# Thomas–Fermi profile of a boron delta layer: limits and scaling

A thin plane of ionised boron acceptors in undoped diamond attracts its own holes. At zero temperature, a fraction

$$
f(w)=\left(1+\frac{w}{a}\right)^{-5}
$$

of these holes lies farther than $w$ from the plane. The length $a$ depends on the sheet density, the permittivity and the density-of-states mass. This tutorial derives $f(w)$ and $a$, then follows the profile into the limits of each parameter.

## 1. Model and conventions

The acceptor sheet at $z=0$ has density $N$ per area. It is ideally thin, uniform in its plane and fully ionised (metallic). The host is undoped, has permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ and extends to infinity on both sides. The system is neutral, with no external field. Exchange and correlation are left out.

$U(z)$ is the local chemical potential of the holes, measured from the band edge in the direction of increasing hole energy. At zero temperature, with the chemical potential and the potential energy at infinity both set to zero, the hole potential energy is $-U$. A positive $U$ is thus the depth of the binding potential.

Several isotropic parabolic bands $i$ share one edge, each with spin degeneracy 2. In the Thomas–Fermi model each band is filled locally up to $U$:

$$
p=\sum_i\frac{(2m_iU)^{3/2}}{3\pi^2\hbar^3}
=\frac{(2m_dU)^{3/2}}{3\pi^2\hbar^3},\qquad
m_d=\Big(\sum_i m_i^{3/2}\Big)^{2/3}.
$$

The combined mass $m_d$ therefore replaces all band masses in the electrostatic problem. Band $i$ holds the share $(m_i/m_d)^{3/2}$ of the holes at every $z$. For one band, $m_d$ is simply its mass.

The effective Bohr radius and Rydberg energy are

$$
a_B^*=\frac{4\pi\varepsilon\hbar^2}{m_de^2},\qquad
Ry^*=\frac{\hbar^2}{2m_da_B^{*2}} .
$$

## 2. What dimensional analysis gives

The inputs are $\hbar^2/m_d$, $e^2/\varepsilon$, $N$, the thermal energy $k_BT$, the observation distance $w$ and, for a real doping slab, its thickness $d$. Energy and length are the two independent dimensions, so four groups remain:

$$
n=Na_B^{*2},\qquad \frac{w}{a_B^*},\qquad \frac{d}{a_B^*},\qquad \frac{k_BT}{Ry^*}.
$$

For an ideal sheet at zero temperature, any width of the profile has the form $a_B^*\,g(n)$. The field equation fixes the function $g$. With $u=U/Ry^*$ and $x=z/a_B^*$, Poisson's equation away from the sheet is

$$
u''=\frac{8}{3\pi}u^{3/2}.
$$

If $u(x)$ solves this, so does $\lambda^4u(\lambda x)$, because both sides gain the factor $\lambda^6$. The slope at the sheet gains $\lambda^5$. Gauss's law makes that slope proportional to $n$, so $\lambda\propto n^{1/5}$. Lengths therefore scale as $n^{-1/5}$ and energies as $n^{4/5}$, before the equation is solved.

## 3. The solution

Multiply the field equation by $u'$ and integrate. Both $u$ and $u'$ vanish at infinity for a neutral system, so the integration constant is zero and, for $x>0$,

$$
u'=-\sqrt{\frac{32}{15\pi}}\,u^{5/4}.
$$

A second integration gives

$$
U(z)=\frac{225\pi^2}{4}\,Ry^*\frac{a_B^{*4}}{(|z|+a)^4}.
$$

Half of the sheet's field lines go to each side, hence $u'(0^+)=-4\pi n$. This condition sets the remaining constant:

$$
a=a_B^*\left(\frac{225\pi}{4Na_B^{*2}}\right)^{1/5}.
$$

The density is proportional to $U^{3/2}$, and its integral over both sides is $N$:

$$
p(z)=\frac{5N}{2a}\left(1+\frac{|z|}{a}\right)^{-6}.
$$

Integration over $|z|>w$ gives $f(w)=(1+w/a)^{-5}$. Half of the holes lie within $w_{1/2}=a(2^{1/5}-1)$. The slope condition also gives the depth in a compact form, $U_0\equiv U(0)=e^2Na/(8\varepsilon)$.

Written in the original parameters, the scaling laws are

| Quantity | Power of $N$ | Power of $m_d$ | Power of $\varepsilon$ |
|---|---|---|---|
| length $a$ | $-1/5$ | $-3/5$ | $3/5$ |
| depth $U_0$ | $4/5$ | $-3/5$ | $-2/5$ |
| peak density $p(0)$ | $6/5$ | $3/5$ | $-3/5$ |

For $g$ equal bands of mass $m$, $m_d=g^{2/3}m$, so $a\propto g^{-2/5}$ at fixed $m$.

## 4. Near and far: the limits in $w$, $N$, $m_d$ and $\varepsilon$

These four parameters enter $f$ through the one ratio $w/a$. Its two expansions are

$$
f=1-5\frac wa+15\frac{w^2}{a^2}+\dots\quad(w\ll a),
$$

$$
f=\left(\frac aw\right)^5\left(1-5\frac aw+\dots\right)\quad(w\gg a).
$$

The leading terms, 1 and $(a/w)^5$, meet at $w=a$. There the full expression is $f=1/32$, which shows how broad the crossover is.

The crossover from the near form to the far form is plotted against $w/a$ for the ideal sheet at zero temperature, with the leading terms drawn as 1 up to $w=a$ and as $(a/w)^5$ beyond. The full expression lies below them throughout. The gap is widest at $w=a$ and closes only well away from it on either side.

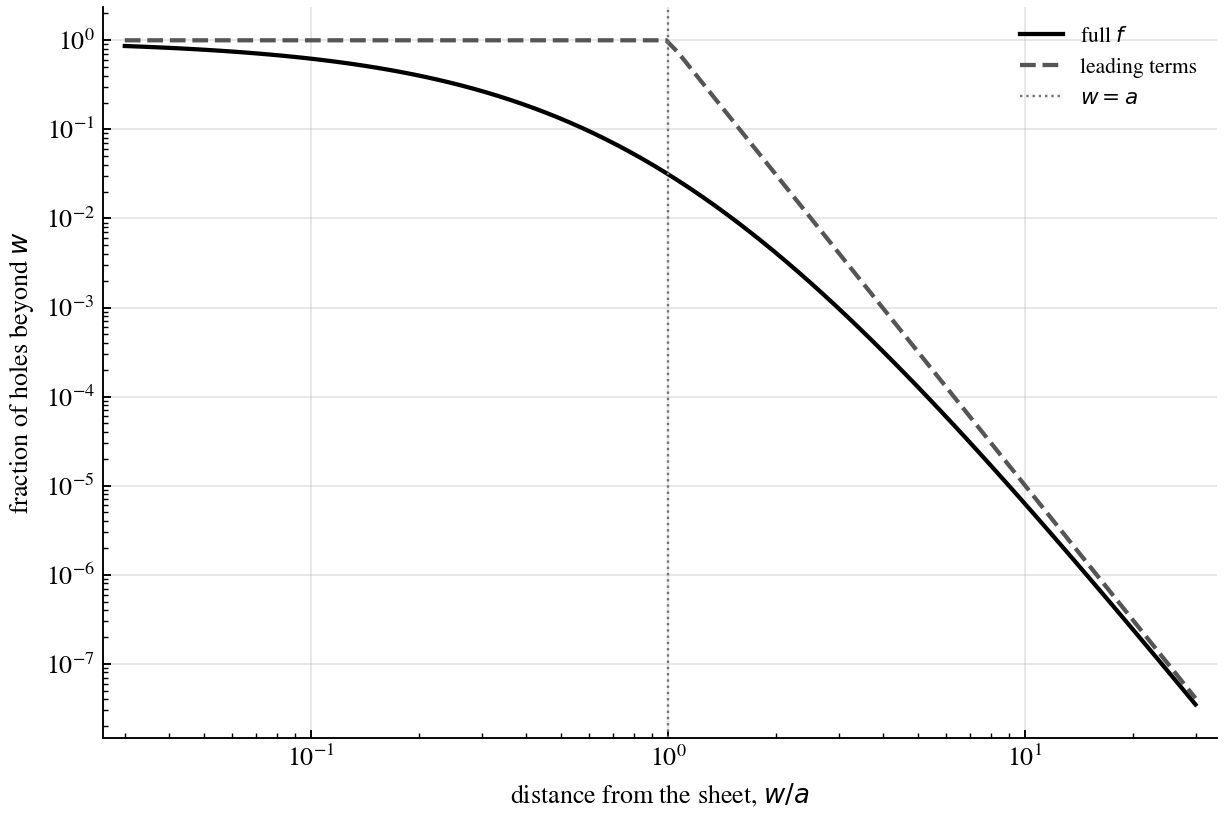

**Sheet density.** At fixed $w$, the number of holes per area beyond $w$ is $Nf$. For small $N$, $a$ is large and $Nf\simeq N(1-5w/a)$. For large $N$ it saturates:

$$
Nf\simeq N_c\left(1-5\frac aw\right),\qquad
N_c=\frac{225\pi}{4}\frac{a_B^{*3}}{w^5}.
$$

The saturation value does not contain $N$. Further boron then adds holes close to the sheet, and the distant population approaches a ceiling. The crossover density, defined by $a=w$, is the same $N_c$.

**Mass and permittivity.** A small $m_d$ or a large $\varepsilon$ gives $a\gg w$ and $f\simeq1-5w/a$. In the opposite limit $f\simeq(a/w)^5$, which is proportional to $(\varepsilon/m_d)^3$, with the relative correction $-5a/w$. Starting from a known $a$, the crossover values at fixed $N$ and $w$ are

$$
m_c=m_d\left(\frac aw\right)^{5/3},\qquad
\varepsilon_c=\varepsilon\left(\frac wa\right)^{5/3},
$$

where one parameter is changed and the other is held.

## 5. Finite temperature

Let $P(U,T)$ be the pressure of the ideal hole gas, so that $\partial P/\partial U=p$. The first integral of Poisson's equation and its value at the sheet are then

$$
\frac{U'^2}{2}=\frac{e^2}{\varepsilon}P,\qquad
P(U(0),T)=\frac{e^2N^2}{8\varepsilon}.
$$

The pressure at the sheet does not depend on temperature when $N$ and $\varepsilon$ are fixed.

**Cold limit.** The Sommerfeld expansion gives $P\propto U^{5/2}[1+(5\pi^2/8)(k_BT/U)^2]$. Holding $P$ fixed leads to

$$
U(0,T)\simeq U_0\left[1-\frac{\pi^2}{4}\left(\frac{k_BT}{U_0}\right)^2\right].
$$

**Hot limit.** For a classical gas $P=pk_BT$, and Poisson's equation has the solution

$$
p(z)=\frac{N}{2b}\left(1+\frac{|z|}{b}\right)^{-2},\qquad
b=\frac{4\varepsilon k_BT}{e^2N}.
$$

The fraction beyond $w$ becomes $(1+w/b)^{-1}$. The exponent has changed from $-5$ to $-1$. The first quantum correction follows from $P\simeq pk_BT[1+p/(2^{5/2}N_v)]$, with $N_v=2(m_dk_BT/2\pi\hbar^2)^{3/2}$. At fixed pressure it lowers the peak density:

$$
p(0)\simeq p_{cl}\left(1-\frac{p_{cl}}{2^{5/2}N_v}\right),\qquad
p_{cl}=\frac{e^2N^2}{8\varepsilon k_BT}.
$$

Since $b/a=k_BT/(2U_0)$, the cold and hot lengths meet at $k_BT=2U_0$. At fixed temperature this corresponds to the sheet density

$$
N_T=N\left(\frac{k_BT}{2U_0}\right)^{5/4},
$$

in which $U_0$ belongs to the reference density $N$.

**The tail changes first.** However cold the layer, its density falls with distance until the gas is classical. In that region $p\propto e^{U/k_BT}$, and the first integral gives

$$
p\simeq\frac{2\varepsilon k_BT}{e^2(|z|+z_0)^2}
$$

with a constant $z_0$. The number beyond a large $w$ is thus $4\varepsilon k_BT/(e^2w)$, with the relative correction $-z_0/w$. The cold tail $N(a/w)^5$ meets this thermal tail at

$$
w_T=a_B^*\left(\frac{225\pi^2}{2}\frac{Ry^*}{k_BT}\right)^{1/4}.
$$

This crossover distance is independent of $N$.

## 6. Finite doping thickness

Spread the same $N$ uniformly over $|z|<d/2$ at zero temperature. Use $v=U/U_0$, $s=z/a$ and $\delta=d/a$, with $a$ and $U_0$ still those of the ideal sheet. Then

$$
v''=20v^{3/2}-\frac8\delta\quad\text{inside},\qquad
v''=20v^{3/2}\quad\text{outside}.
$$

The outside solution is $v=(|s|+\alpha)^{-4}$. Equating the first integrals at the slab edge relates the centre value $v_c$ to the edge value $v_e$:

$$
v_c-v_e=\delta\,v_c^{5/2}.
$$

**Thin slab.** To first order the inside profile is $v=1-\delta-4s^2/\delta$. The mean of $v^{3/2}$ over the slab is therefore $1-2\delta$. Gauss's law at the edge reads

$$
\left(\alpha+\frac\delta2\right)^{-5}
=1-\frac{5\delta}{2}(1-2\delta)+\dots,
$$

and its expansion gives

$$
\alpha=1-\frac{\delta^2}{4}+\dots
$$

The term linear in $\delta$ has cancelled. Outside the slab, the formula for $U(z)$ in Section 3 keeps its form with $a$ replaced by $a[1-d^2/(4a^2)]$, to this order.

**Thick slab.** The centre becomes neutral, so $p=N/d$ and $v_c=(2/5\delta)^{2/3}$. The edge relation then gives $v_e=3v_c/5$. The fraction of holes outside the doped region is

$$
v_e^{5/4}=\left(\frac35\right)^{5/4}\left(\frac{2a}{5d}\right)^{5/6}.
$$

Small deviations from the centre value obey $(v-v_c)''=30v_c^{1/2}(v-v_c)$. The correction at the centre is thus exponentially small in $\tfrac12\delta\sqrt{30}\,v_c^{1/4}$, which grows as $\delta^{5/6}$. The thin and thick centre values meet at $d=2a/5$.

## 7. How slowly does the potential vary?

Local filling presumes that the reduced wavelength $1/k_i$ changes little over its own length. Here $k_i=\sqrt{2m_iU}/\hbar$ is the local Fermi wavenumber of band $i$. The measure of this change is

$$
S_i(z)=\left|\frac{d}{dz}\frac1{k_i}\right|
=\frac{4(|z|+a)}{15\pi a_B^*}\sqrt{\frac{m_d}{m_i}}.
$$

The premise is $S_i\ll1$. At the sheet $S_i\propto N^{-1/5}$, so dense layers satisfy it better. The lightest band has the largest $S_i$. The combined mass is sufficient for the Thomas–Fermi density, but this test needs each band mass separately.

## 8. Numbers with a combined mass

Take a model p-type semiconductor of the diamond kind with an assumed relative permittivity of 6. Its three bands have assumed masses of 0.6, 0.3 and 0.4 free-electron masses and, by assumption, a common edge. The sheet density is 10¹⁴ cm⁻², the distance of interest is 1 nm and the temperature is 300 K. All results below belong to this model.

First combine the masses, then compute the units and the profile:

| Quantity | Value |
|---|---|
| $m_d$ in free-electron masses | 0.920 |
| $a_B^*$ | 0.345 nm |
| $Ry^*$ | 0.348 eV |
| $n=Na_B^{*2}$ | 0.119 |
| $a$ | 1.49 nm |
| $U_0$ | 0.561 eV |
| $p(0)$ | 1.68 × 10²¹ cm⁻³ |
| $w_{1/2}$ | 0.221 nm |
| $f(w)$ at zero temperature | 7.64 % |

If the heavy band alone were used, $a$ would be 1.92 nm and the fraction beyond $w$ would be 12.3 %. Leaving out the other two bands thus overstates the spread.

The scaling laws carry the result to other sheet densities:

| $N$ (cm⁻²) | $a$ (nm) | $U_0$ (eV) | $f(w)$ (%) |
|---|---|---|---|
| 3 × 10¹³ | 1.89 | 0.214 | 12.0 |
| 10¹⁴ | 1.49 | 0.561 | 7.64 |
| 3 × 10¹⁴ | 1.19 | 1.35 | 4.77 |

**Crossovers at the chosen distance.** The condition $a=w$ is reached at $N_c=$ 7.27 × 10¹⁴ cm⁻². If the mass alone is varied, it is reached at $m_c=$ 1.78 free-electron masses. If the permittivity alone is varied, it is reached at a relative value of 3.10. The reference layer has $w<a$, so it lies on the near side of the crossover.

**Temperature.** The ratio $U_0/k_BT$ is 21.7, and the leading thermal correction lowers $U(0)$ by 0.525 %. The cold and thermal tails meet at $w_T=$ 3.82 nm. The sheet density at which the whole profile changes from cold to hot is $N_T=$ 8.99 × 10¹¹ cm⁻².

**Thickness.** For a doped slab of 0.5 nm, the length $a$ in the formula for $U(z)$ outside the slab shrinks by 2.83 % at leading order. The crossover thickness $2a/5$ is 0.595 nm.

**Variation of the potential.** At the sheet, $S_i$ is 0.453 for the heavy band and 0.640 for the light band. The light-band value reaches one at a distance of 0.836 nm. At the sheet itself it would reach one if $N$ were lowered to 1.08 × 10¹³ cm⁻². This density is higher than $N_T$, so on lowering $N$ the slow-variation premise is lost before the cold-to-hot crossover is reached.

## 9. Order of work for a new layer

1. Combine the band masses through $m_d^{3/2}=\sum_i m_i^{3/2}$.
2. Compute $a_B^*$, then $a$ and $U_0$.
3. Compare $w$ with $a$ to choose the near form, the far form or the full expression for $f$.
4. Compare $k_BT$ with $2U_0$ for the profile as a whole, and $w$ with $w_T$ for its tail.
5. Compare $d$ with $2a/5$ to decide between the sheet and the slab.
6. Evaluate $S_i$ for the lightest band to test the premise of local filling.